Dear colleague,

The mean response of a driven system, at any strength of the drive, is the time integral of a correlation between the dissipation at the moment of switching on and the observable at a later time. I derive this dissipation theorem here, obtain the nonlinear shear viscosity from it, and apply it to a model of your dragged bead.

1. Premises

Let Γ be the point in phase space, moving according to dΓ/dt = G(Γ). The drive is switched on at t = 0 and held constant afterwards, so G contains no explicit time: the dynamics is autonomous. G is smooth and its trajectories exist for all times. I write Γ(t) for the point reached from Γ after a time t, B(t) = B(Γ(t)) for an observable, and Λ = ∇·G for the rate of phase-space expansion, ∇ being the gradient in Γ.

The starting points are drawn from a smooth, normalised, everywhere positive density f₀(Γ) = f(Γ,0). Angle brackets average over this initial density:

⟨A(0)B(s)⟩ = ∫ f₀(Γ) A(Γ) B(Γ(s)) dΓ.   (1)

With the trajectories running under the drive, (1) is called a transient time correlation function. I assume that all averages exist, that they may be differentiated under the integral sign, and that surface terms vanish on integration by parts, because the coordinates are periodic or the integrands decay.

2. The dissipation function

Probability is conserved, so ∂f/∂t = −∇·(fG) = −G·∇f − Λf. The total derivative along a trajectory, ∂f/∂t + G·∇f, therefore equals −Λf. Integration gives

f(Γ(t),t) = f₀(Γ) exp[−∫₀ᵗ Λ(s) ds].   (2)

Define the integrated dissipation function

Ωₜ(Γ) = ln[f₀(Γ)/f₀(Γ(t))] − ∫₀ᵗ Λ(s) ds.   (3)

Eliminating f₀(Γ) between (2) and (3) gives f(Γ(t),t) = f₀(Γ(t)) exp[Ωₜ(Γ)], so Ωₜ measures how far the density at the point of arrival has departed from its initial value there.

By the chain rule, the logarithm in (3) is the time integral of −G·∇ ln f₀ along the trajectory. Hence Ωₜ = ∫₀ᵗ Ω(s) ds, with the instantaneous dissipation function

Ω = −G·∇ ln f₀ − Λ = −∇·(f₀G)/f₀.   (4)

Since f₀Ω is a divergence, its integral vanishes: ⟨Ω(0)⟩ = 0.

3. The theorem

Regard Bₛ(Γ) = B(Γ(s)) as a function of the starting point. Because the dynamics is autonomous, running for a time h and then for a time s is the same as running for s + h, so Bₛ₊ₕ(Γ) = Bₛ(Γ(h)). Differentiating with respect to h at h = 0 gives

∂Bₛ/∂s = G·∇Bₛ.   (5)

Multiply by f₀, integrate over phase space, move the gradient by parts, and use (4):

d⟨B(s)⟩/ds = ∫ f₀ G·∇Bₛ dΓ = −∫ Bₛ ∇·(f₀G) dΓ = ⟨Ω(0)B(s)⟩.   (6)

Integration over time gives the dissipation theorem,

⟨B(t)⟩ = ⟨B(0)⟩ + ∫₀ᵗ ⟨Ω(0)B(s)⟩ ds.   (7)

No expansion in the drive was made, so (7) holds at any drive for which the premises hold. If the integral converges as t → ∞, it gives the steady-state mean. Because ⟨Ω(0)⟩ = 0, any constant may be subtracted from B(s) inside the correlation.

4. A canonical start

Take particles of mass m in a volume V, with energy H₀ = Σp²/(2m) + Φ(q), the sum running over g momentum components. Put β = 1/(k_B T). A Nosé–Hoover thermostat, with friction variable ξ and constant inertia Q, gives the undriven equations

dq/dt = p/m,
dp/dt = −∂Φ/∂q − ξp,
dξ/dt = (Σp²/m − g/β)/Q.   (8)

A field of strength Fₑ adds a term FₑY(Γ) to G. I require ∇·Y = 0 and that Y have no component along ξ; it may move further coordinates on which Φ depends. Define the flux J by JV = −Y·∇H₀, so that −JVFₑ is the power supplied by the field.

Start from the canonical density f₀ ∝ exp(−βE), with E = H₀ + Qξ²/2. The divergence of G comes from the g terms −ξp, so Λ = −gξ. The Hamiltonian terms conserve H₀, and the remaining ones give

dE/dt = −JVFₑ − ξΣp²/m + ξ(Σp²/m − g/β) = −JVFₑ − gξ/β.

By (4), Ω = β dE/dt − Λ. The thermostat terms cancel, leaving

Ω = −βJVFₑ.   (9)

At zero field Ω vanishes, so f₀ is stationary under the undriven motion. Inserting (9) into (7),

⟨B(t)⟩ = ⟨B(0)⟩ − βVFₑ ∫₀ᵗ ⟨J(0)B(s)⟩ ds.   (10)

The field enters both as a prefactor and through the trajectories. The second dependence carries the whole nonlinear response.

5. Shear viscosity

For planar shear at rate γ, take Fₑ = γ and the SLLOD equations: for each particle the drive adds γq_y to dq_x/dt and −γp_y to dp_x/dt, where p is the momentum relative to the flow. The cell is a periodic cube whose images above and below are displaced along x by ±ε times its side, with dε/dt = γ. I count ε, modulo 1, among the coordinates, both in G and in f₀, which keeps the dynamics autonomous. No added term depends on the variable that it changes, so ∇·Y = 0.

Let Φ be a sum of smooth pair potentials of range less than half the side. For a pair i, j, let r be the nearest-image vector from j to i and φ the force on i from j. The drive adds γr_y to dr_x/dt and so changes the pair energy at the rate −γr_yφ_x. It changes the kinetic energy at the rate −γΣp_xp_y/m, summed over particles. The flux is therefore the shear component of the pressure tensor:

JV = V P_xy = Σ p_xp_y/m + Σ_pairs r_yφ_x.   (11)

From ⟨Ω(0)⟩ = 0 we have ⟨P_xy(0)⟩ = 0. Define the viscosity η(γ) as the long-time limit of −⟨P_xy(t)⟩/γ. Provided the integral converges, (10) with B = P_xy gives

η(γ) = βV ∫₀^∞ ⟨P_xy(0)P_xy(s)⟩_γ ds,   (12)

where the subscript names the drive under which the trajectories run.

Now pass to the limit of large volume. Suppose that V times the correlation then has a limit that is continuous in γ at γ = 0 and bounded in magnitude by an integrable function of s independent of γ. By dominated convergence, γ → 0 may be taken under the integral:

η(0) = βV ∫₀^∞ ⟨P_xy(0)P_xy(s)⟩₀ ds.   (13)

These trajectories are undriven and their ensemble is stationary, so (13) is the Green–Kubo formula.

6. The dragged bead

I model the bead as an overdamped particle in one dimension, with constant friction coefficient ζ, in a liquid at rest at temperature T. It is in equilibrium with the resting trap until t = 0, after which the trap moves at constant velocity v > 0. From here on x is the position of the bead relative to the trap centre, U(x) is the trap potential, F = −U′ is the trap force, and primes denote derivatives. The Langevin equation is

dx/dt = F(x)/ζ − v + √(2D) χ(t),   (14)

with D = 1/(βζ) and Gaussian white noise χ of zero mean and correlation δ(t − t′).

Brackets now include the average over noise, and Bₛ(x) is the mean of B at time s over paths starting at x. The process is Markovian with time-independent coefficients, so Kolmogorov's backward equation replaces (5):

∂Bₛ/∂s = (F/ζ − v)Bₛ′ + DBₛ″.   (15)

Multiply by f₀ ∝ exp(−βU), for which f₀′ = βFf₀, and integrate over x. After one integration by parts the diffusion term becomes −∫ f₀(F/ζ)Bₛ′ dx and cancels the force term. What remains is −v∫ f₀Bₛ′ dx = βv∫ f₀FBₛ dx. Thus (7) holds with Ω = βvF, the power supplied by the trap divided by k_B T:

⟨B(t)⟩ = ⟨B(0)⟩ + βv ∫₀ᵗ ⟨F(0)B(s)⟩_v ds.   (16)

For the trap I assume a potential with central stiffness κ and a force that saturates beyond a distance w:

U = κw² ln cosh(x/w),   F = −κw tanh(x/w).   (17)

The probability current of (14) is (F/ζ − v)f − Df′. It vanishes for the steady density f_v ∝ exp[−β(U + ζvx)], which is normalisable for v < κw/ζ. I keep to such speeds and assume that the relaxation to f_v is fast enough for the time integrals below to converge.

Since ∫ f_v′ dx = 0, the steady mean force is ζv. With B = F, (16) then gives ζ = β∫₀^∞ ⟨F(0)F(s)⟩_v ds at each of these speeds, the counterpart of (12). With B = x, whose initial mean vanishes by symmetry, it gives the steady mean displacement

x̄ = −vθ(v),   θ(v) = −β ∫₀^∞ ⟨F(0)x(s)⟩_v ds.   (18)

Integration by parts shows that −β⟨F(0)x(0)⟩ = 1, so θ is the area under a correlation that starts at unity. I now evaluate x̄ and θ separately.

For x̄, put y = x/w, n = βκw² and b = βζvw, so that b < n. The normalising integral of f_v is Z(b) = ∫ (cosh y)⁻ⁿ exp(−by) dy. The substitution σ = (1 + tanh y)/2 turns it into 2ⁿ⁻¹ times Euler's beta integral with arguments (n − b)/2 and (n + b)/2. Their sum is independent of b, so x̄ = −w d(ln Z)/db becomes

x̄ = −(w/2)[ψ((n + b)/2) − ψ((n − b)/2)],   (19)

where ψ is the logarithmic derivative of the gamma function.

For θ, take B = x and define u(x) = ∫₀^∞ [Bₛ(x) − x̄] ds. Since ⟨F(0)⟩ = 0, we have θ = −β∫ f₀Fu dx = ∫ f₀u′ dx. Integrating (15) over all s gives x̄ − x = (F/ζ − v)u′ + Du″ = D(f_v u′)′/f_v. Multiply by f_v and integrate from x to infinity, where f_v u′ vanishes:

u′(x) = (1/D) ∫₀^∞ (x + z − x̄) [f_v(x + z)/f_v(x)] dz.

Because f₀(x)f_v(x + z)/f_v(x) = f₀(x + z) exp(−βζvz), this yields

θ(v) = (1/D) ∫ dx ∫₀^∞ dz (x + z − x̄) f₀(x + z) exp(−βζvz).   (20)

For v > 0 the x integral may be done first and gives −x̄. The z integral then gives 1/(βζv) = D/v. Hence θ = −x̄/v, which confirms (18) by direct evaluation of the correlation integral.

For v = 0, where x̄ = 0, an integration by parts in x turns (20) into ⟨x²⟩/D, with the equilibrium variance ⟨x²⟩ = w² d²(ln Z)/db² taken at b = 0. With τ = ζ/κ, the Green–Kubo value is therefore

θ(0) = (nτ/2) ψ′(n/2).   (21)

Expanding (19) to first order in b shows that −x̄/v tends to this same value as v → 0.

7. Numbers

To represent your silica bead in water, take a sphere of assumed radius a = 1 µm in a liquid of assumed viscosity η_w = 1 mPa s, with assumed trap parameters κ = 0.1 pN/µm and w = 0.5 µm. The results belong to this model. Let T = 300 K and v = 2 µm/s.

Stokes's law, for creeping flow without slip in an unbounded liquid, gives ζ = 6πη_w a = 1.88 × 10⁻⁸ kg/s. Then τ = 0.188 s, n = 6.04 and b = 4.55. The speed lies below the limit κw/ζ = 2.65 µm/s, and the steady mean force is ζv = 0.0377 pN.

With the trap at rest, (21) gives the area θ(0) = 0.223 s, so linear response predicts a lag of 0.446 µm behind the trap centre. With the trap moving, (19) and (20) give θ(v) = 0.334 s and a lag of 0.669 µm, larger by a factor of 1.50. This larger lag is the one you obtain for the model by starting each run from equilibrium, multiplying the initial force by the later displacement under drag, averaging over runs and integrating as in (18).

Equation (18) gives the steady lag as vθ(v), which I plot from (19) against the trap speed, beside the linear response vθ(0) from (21), with τ = 0.188 s, n = 6.04 and w = 0.5 µm held fixed. The two agree at low speed, but the full lag rises above the straight line as the bead is drawn out to where the trap force saturates. Beyond the marked speed of 2 µm/s it climbs ever more steeply, and by (19) it diverges as v approaches κw/ζ = 2.65 µm/s, just past the plotted range.

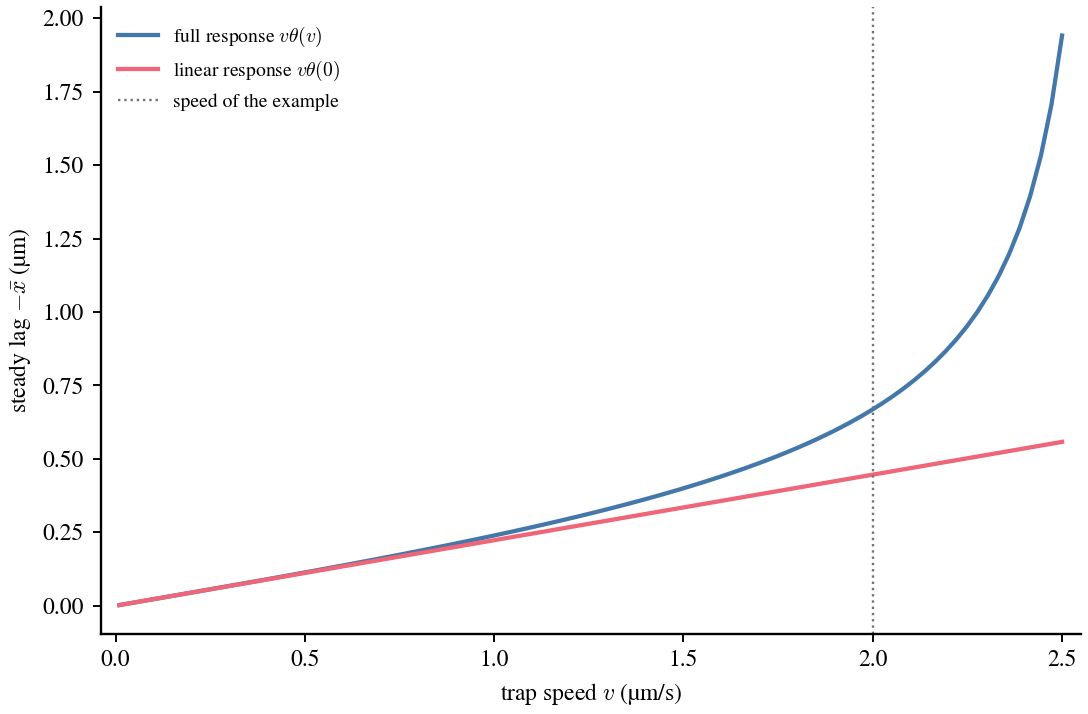

With best wishes,
your colleague in theory